# Appendix: Pooled space variance in spacer-defined double patterning

## 1. Geometry, conventions and statement

Mandrel lines of width $m$ stand at a fixed centre-to-centre pitch $p$. A spacer of thickness $s$ is formed on each sidewall, and the mandrels are then removed. The spacers define the final lines. Sidewalls are taken as vertical, and pattern transfer is taken to leave every edge where the spacer put it.

Two kinds of space result. The **core space** lies where a mandrel stood, and its width is

$$a = m .$$

The **gap space** lies between the facing spacers of two neighbouring mandrels. The facing mandrel edges are $p-m$ apart, and two spacers take up part of that distance, so

$$g = p - m - 2s .$$

One core space and the gap space next to it form a cell. The period $p$ holds one cell and two final lines, so the mean final pitch is $p/2$.

The statistical conventions are these:

- The pool consists of many sites. Within a site, all mandrels have the same width $m$ and all spacers have the same thickness $s$. Both vary from site to site.
- The means are $\bar m$ and $\bar s$, and the variances are $V_m$ and $V_s$. The deviations $\delta m = m-\bar m$ and $\delta s = s-\bar s$ are independent.
- Core and gap spaces enter the pool in equal numbers.
- The mean space difference is $D=\bar g-\bar a$, gap minus core.
- Variances are population variances, and each $\sigma$ is one standard deviation.

The difference $D$ is the systematic pitch walk. The two lines that border a core space have their centres $a+s$ apart, and the two that border a gap space have theirs $g+s$ apart. Successive line pitches therefore differ by $g-a$, whose mean is $D$.

Let $\mu$ be the common mean of all spaces. The pooled variance is the mean squared deviation from it:

$$V = \mathrm{E}\!\left[\tfrac12 (a-\mu)^2+\tfrac12 (g-\mu)^2\right].$$

The result to be derived is

$$\boxed{V = V_m + 2V_s + \frac{D^2}{4}}$$

**Role of the spacer target.** Let $s_0$ be the target spacer thickness and $t=p/2-s_0$ the target space. The common mean is

$$\mu=\tfrac12(\bar a+\bar g)=\tfrac12\left(\bar m+p-\bar m-2\bar s\right)=\frac p2-\bar s .$$

When the mean spacer is on target, $\bar s=s_0$ and hence $\mu=t$. The variance about the common mean is then also the mean squared error about the target space. Under the same premise

$$D=p-2\bar m-2s_0=2(t-\bar m),$$

so that $D^2/4=(\bar m-t)^2$. The systematic term is the square of the error in the mean mandrel width.

**Numerical case.** EUV exposure prints mandrels for final lines at a pitch of 18 nm, so the mandrel pitch is 36 nm. The mean space difference is 0.6 nm and the mandrel sigma is 0.6 nm. The model further uses an assumed spacer sigma of 0.3 nm and an assumed target spacer thickness of 9 nm. The target space is then 9 nm, the mean core space is 8.70 nm and the mean gap space is 9.30 nm.

## 2. First derivation: conditioning on the kind of space

This route treats the pool as a mixture of two populations. It finds the spread inside each population and then adds the spread between their means.

**Step 1: decomposition.** Draw one space at random from the pool. Let $X$ be its width and $K$ its kind, core or gap, each with probability $1/2$. Write $\bar x_K$ for the mean width of kind $K$, so that $\bar x_{\rm core}=\bar a$ and $\bar x_{\rm gap}=\bar g$. Then

$$X-\mu=(X-\bar x_K)+(\bar x_K-\mu).$$

Squaring and averaging gives

$$V=\mathrm{E}\big[(X-\bar x_K)^2\big]+\mathrm{E}\big[(\bar x_K-\mu)^2\big]+2\,\mathrm{E}\big[(X-\bar x_K)(\bar x_K-\mu)\big].$$

For a fixed kind, the second factor of the last term is a constant and the first factor has zero mean. The cross term therefore vanishes for each kind, and so it vanishes in the average. What remains is the law of total variance:

$$V=\underbrace{\tfrac12\mathrm{Var}(a)+\tfrac12\mathrm{Var}(g)}_{\text{within kinds}}+\underbrace{\tfrac12(\bar a-\mu)^2+\tfrac12(\bar g-\mu)^2}_{\text{between kinds}} .$$

**Step 2: spread within the core spaces.** Since $a=m$,

$$\mathrm{Var}(a)=V_m .$$

**Step 3: spread within the gap spaces.** The pitch $p$ is fixed, so the deviation of a gap from its mean is

$$g-\bar g=-\delta m-2\,\delta s .$$

Its square is $\delta m^2+4\,\delta m\,\delta s+4\,\delta s^2$. Independence gives $\mathrm{E}[\delta m\,\delta s]=0$, hence

$$\mathrm{Var}(g)=V_m+4V_s .$$

The factor is 4 because the two spacers in the gap share one thickness error, so their errors add before they are squared.

**Step 4: spread between the kinds.** With equal numbers, $\mu$ lies midway between $\bar a$ and $\bar g$:

$$\bar a-\mu=-\frac D2,\qquad \bar g-\mu=+\frac D2 .$$

Each squared offset is $D^2/4$, and so is their average.

**Step 5: sum.**

$$V=\tfrac12V_m+\tfrac12\left(V_m+4V_s\right)+\frac{D^2}{4}=V_m+2V_s+\frac{D^2}{4}.$$

**Numbers.** The core spaces have a standard deviation of 0.6 nm, and the gap spaces have one of 0.849 nm. The average of the two variances is 0.540 nm². The offset between the kinds adds 0.0900 nm². The pooled variance is 0.630 nm², which is a pooled standard deviation of 0.794 nm.

Step 5, the sum of the spreads within and between the kinds, is plotted as the pooled standard deviation $\sqrt V$ against $D$, with the mandrel sigma fixed at 0.6 nm and the spacer sigma at 0.3 nm. The curve leaves the within-kinds level slowly and approaches the line $D/2$ at large $D$. The two contributions are equal at $D$ = 1.47 nm, well above the 0.6 nm of the numerical case.

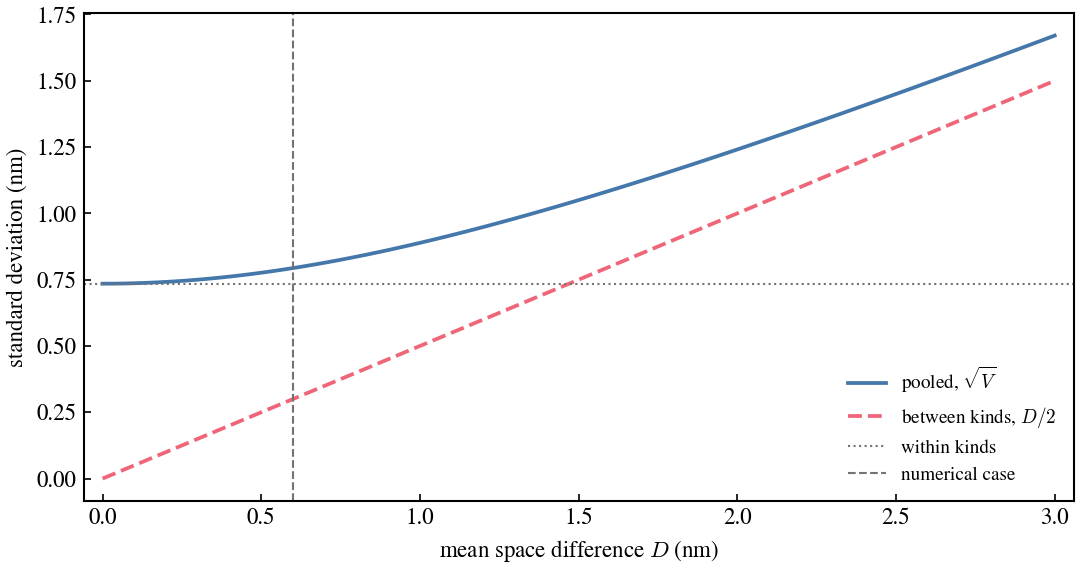

## 3. Second derivation: mean and half-difference of each cell

This route does not split the pool into two populations, and it does not use the variance of the gap. It takes one cell at a time and resolves its two spaces into a part that they share and a part in which they are opposed.

**Step 1: coordinates of a cell.** Define

$$q=\frac{a+g}{2},\qquad r=\frac{g-a}{2},$$

so that $a=q-r$ and $g=q+r$. The average squared deviation of the two spaces of the cell is

$$\tfrac12(q-r-\mu)^2+\tfrac12(q+r-\mu)^2=(q-\mu)^2+r^2 .$$

The terms linear in $r$ cancel within every single cell, before any statistical average is taken. Averaging over the cells gives

$$V=\mathrm{E}\big[(q-\mu)^2\big]+\mathrm{E}\big[r^2\big].$$

**Step 2: the shared part.** The two spaces of a cell fill what the two lines leave of the period:

$$a+g=p-2s\quad\Longrightarrow\quad q=\frac p2-s .$$

The mandrel width has dropped out. A wider mandrel enlarges the core space by the amount that it takes from the gap. Since $\mu=\mathrm{E}[q]=p/2-\bar s$,

$$q-\mu=-\delta s,\qquad \mathrm{E}\big[(q-\mu)^2\big]=V_s .$$

**Step 3: the opposed part.** From the two widths,

$$r=\frac{p-2m-2s}{2}=\frac p2-m-s .$$

Its mean is $\mathrm{E}[r]=(\bar g-\bar a)/2=D/2$, so

$$r=\frac D2-\delta m-\delta s .$$

In the mean of $r^2$, the terms linear in $\delta m$ and $\delta s$ vanish because the deviations have zero mean. The product term $2\,\delta m\,\delta s$ vanishes because they are independent. This leaves

$$\mathrm{E}\big[r^2\big]=\frac{D^2}{4}+V_m+V_s .$$

**Step 4: sum.**

$$V=V_s+\left(\frac{D^2}{4}+V_m+V_s\right)=V_m+2V_s+\frac{D^2}{4}.$$

The coefficient 2 of the spacer variance now has a second reading. A thickness error $\delta s$ shifts the cell mean by $-\delta s$ and the half-difference by $-\delta s$, and each shift contributes $V_s$ once. A mandrel error enters the half-difference alone and contributes $V_m$ once.

**Numbers.** The shared part contributes 0.0900 nm². The opposed part contributes 0.540 nm², which includes the systematic term. Their sum is again 0.630 nm².

The contributions by physical source are as follows.

| Source | Term | Value (nm²) | Share of $V$ (%) |
|---|---|---|---|
| Mandrel width | $V_m$ | 0.360 | 57.1 |
| Spacer thickness | $2V_s$ | 0.180 | 28.6 |
| Pitch walk | $D^2/4$ | 0.0900 | 14.3 |
| Sum | $V$ | 0.630 | 100 |

In this model the mandrel term is the largest of the three. Setting $D=0$ at unchanged $V_m$ and $V_s$ lowers the pooled standard deviation from 0.794 nm to 0.735 nm.

## 4. What each route assumes

### Premises shared by both routes

Both routes use the relations $a=m$ and $g=p-m-2s$, a fixed mandrel pitch, finite variances, and equal numbers of core and gap spaces. Neither uses the shape of a distribution, so the result does not require normally distributed widths.

Neither route needs the mean spacer to be on target in order to obtain the variance about the common mean, provided that $D$ denotes the actual mean difference. The target premise serves to identify $\mu$ with the target space $t$. Without it, the mean squared error about $t$ is

$$V+(\mu-t)^2=V+(\bar s-s_0)^2 .$$

Independence of mandrel and spacer enters each route at one point. Let the covariance be $C=\mathrm{E}[\delta m\,\delta s]$ instead of zero. In the first route $\mathrm{Var}(g)$ gains $4C$, and half of that reaches $V$. In the second route $\mathrm{E}[r^2]$ gains $2C$. Both then give

$$V=V_m+2V_s+2C+\frac{D^2}{4}.$$

### The first route

The first route needs the mean and variance of each kind of space, together with the fraction of each kind in the pool. It does not need to know which gap lies next to which core, so the two populations may be sampled separately. It does need every space to be labelled as core or gap.

The equal fractions can be given up within this route. Let a fraction $w$ of the spaces be core spaces. The common mean is then $w\bar a+(1-w)\bar g$. The core mean lies $(1-w)D$ below it and the gap mean lies $wD$ above it. The spread between the kinds becomes

$$w(1-w)^2D^2+(1-w)w^2D^2=w(1-w)D^2,$$

and the pooled variance about the new common mean is

$$V_w=V_m+4(1-w)V_s+w(1-w)D^2 .$$

For $w=1/2$ this returns the boxed result. A finite row of $N$ mandrels has $N$ core spaces and $N-1$ gap spaces between them, so there $w=N/(2N-1)$, which tends to $1/2$ as $N$ grows.

### The second route

The second route needs complete cells, each with one core space and one gap space. Equal weighting is built into its first identity. It does not need to know which member of a pair is the core space, because exchanging $a$ and $g$ reverses the sign of $r$ and leaves $r^2$ unchanged. The label is needed to assign a sign to $D$.

This route involves the joint behaviour of $a$ and $g$, whereas the first involves their separate variances. The two agree because the covariance of $a$ and $g$ cancels:

$$\mathrm{Var}(q)+\mathrm{Var}(r)=\tfrac14\big[\mathrm{Var}(a)+\mathrm{Var}(g)+2\,\mathrm{Cov}(a,g)\big]+\tfrac14\big[\mathrm{Var}(a)+\mathrm{Var}(g)-2\,\mathrm{Cov}(a,g)\big],$$

which equals $\tfrac12[\mathrm{Var}(a)+\mathrm{Var}(g)]$.

### Uniformity within a site

The coefficients 1 and 2 rest on the premise that neighbouring features share their errors. To see this, let the mandrels on the two sides of a gap have widths $m_1$ and $m_2$ with correlation $\kappa$, and let the two spacers in the gap have thicknesses $s_1$ and $s_2$ with correlation $\rho$. Means and variances stay as before, mandrel centres stay fixed, and mandrels remain independent of spacers. The widths become

$$a=m_1,\qquad g=p-\frac{m_1+m_2}{2}-s_1-s_2 .$$

*First route.* The gap variance is

$$\mathrm{Var}(g)=\frac{1+\kappa}{2}V_m+2(1+\rho)V_s ,$$

and averaging it with $\mathrm{Var}(a)=V_m$ and adding $D^2/4$ gives

$$V=\frac{3+\kappa}{4}V_m+(1+\rho)V_s+\frac{D^2}{4}.$$

*Second route.* The cell coordinates are

$$q=\frac p2+\frac{m_1-m_2}{4}-\frac{s_1+s_2}{2},\qquad r=\frac p2-\frac{3m_1+m_2}{4}-\frac{s_1+s_2}{2}.$$

Their variances are

$$\mathrm{Var}(q)=\frac{1-\kappa}{8}V_m+\frac{1+\rho}{2}V_s,\qquad \mathrm{Var}(r)=\frac{5+3\kappa}{8}V_m+\frac{1+\rho}{2}V_s .$$

Their sum plus $D^2/4$ is the same expression.

Full sharing, $\kappa=\rho=1$, restores $V_m+2V_s+D^2/4$. Fully independent neighbours, $\kappa=\rho=0$, give $\tfrac34V_m+V_s+D^2/4$. With the same input values, the pooled standard deviation is then 0.671 nm instead of 0.794 nm. The systematic term is the same in both cases, since it depends on the means alone.